# Why the kinetic energy of a density basin has one value

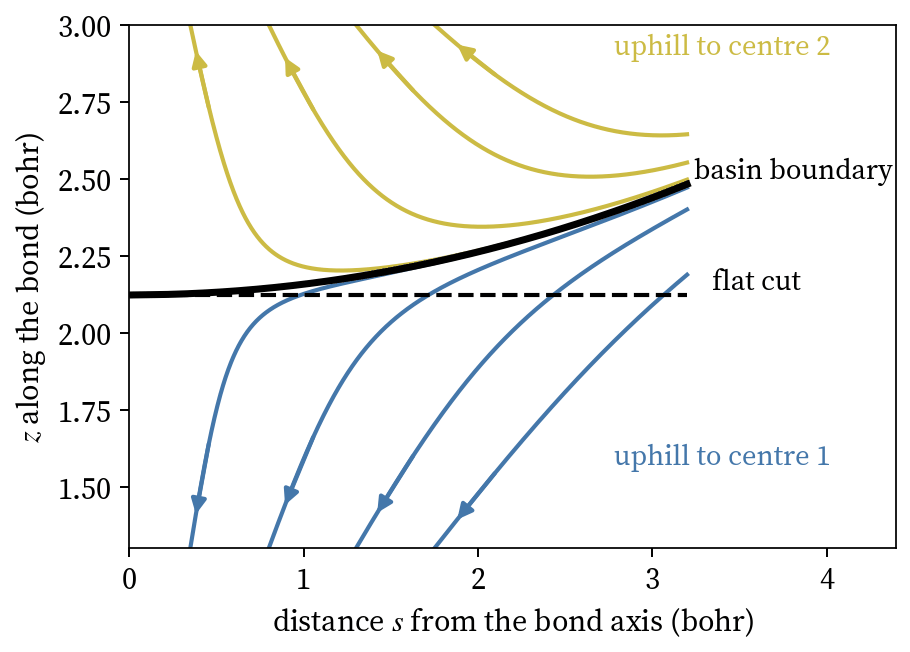

The kinetic energy density can be written as $\tfrac12\sum f|\nabla\psi|^2$, with $f$ the occupation of orbital $\psi$, or as $-\tfrac12\sum f\,\mathrm{Re}\,\psi^*\nabla^2\psi$. The second form equals the first minus $\tfrac14\nabla^2 n$, where $n$ is the electron density. Integrated over a volume $\Omega$, the two therefore differ by a surface term (Hartree atomic units):

$$T_{\text{Lap}}-T_{\text{grad}}=-\tfrac14\oint_{\partial\Omega}\nabla n\cdot d\mathbf S .$$

The figure shows where this term survives. Two electrons occupy a prescribed orbital, the sum of a Gaussian at $z=0$ (centre 1) and a tighter one at $z=4$ bohr (centre 2). The thin lines follow $\nabla n$, with arrows pointing uphill. Take $\Omega$ to be the side of centre 1, so that $d\mathbf S$ points towards centre 2.

Follow the blue lines through the dashed cut. They enter $\Omega$, so the flux of $\nabla n$ out of it is negative and the Laplacian form must give the larger energy. Quadrature agrees: 0.91338 against 0.91123 hartree. The difference of 0.00215 hartree corresponds to a net flux of $-0.0086$ atomic units.

Now consider another natural cut: at each distance $s$ from the axis, place the surface where $n$ is lowest along $z$. There $\partial n/\partial z=0$, so the gradient lines run horizontally. These points are the turning points of the yellow lines, and they lie above the black boundary. Join the turning points of the second and third yellow lines, counted from the left. The join rises by roughly one unit in $z$ for every four in $s$. Since $\nabla n$ is horizontal at such a surface, about

$$\sin(\arctan 0.25)\approx 0.24$$

of its magnitude points through it. The yellow lines cross from below to above, out of $\Omega$, so over this stretch the surface term has the opposite sign to that of the flat cut. A vanishing derivative along the bond does not make a vanishing flux, because the surface of minima is itself tilted.

Between these two cuts runs the black boundary. It is built from gradient lines that climb inwards and end at the density saddle on the axis, so $\nabla n$ lies within the surface at every point. Its slope,

$$\frac{dz}{ds}=\frac{\partial n/\partial z}{\partial n/\partial s},$$

is positive away from the axis: the density still falls with $z$ there, but the surface tilts by exactly the amount that leaves no normal component. The flux vanishes point by point, without any cancellation between distant parts of the surface, and both forms give 0.91199 hartree.

The same argument covers any multiple of $\nabla^2 n$ added to the kinetic energy density. It does not cover a term such as $\nabla^2(\nabla^2 n)$, whose flux follows a different vector field and need not vanish on this boundary. The basin removes one specific freedom, and the energy assigned to an atom remains a convention.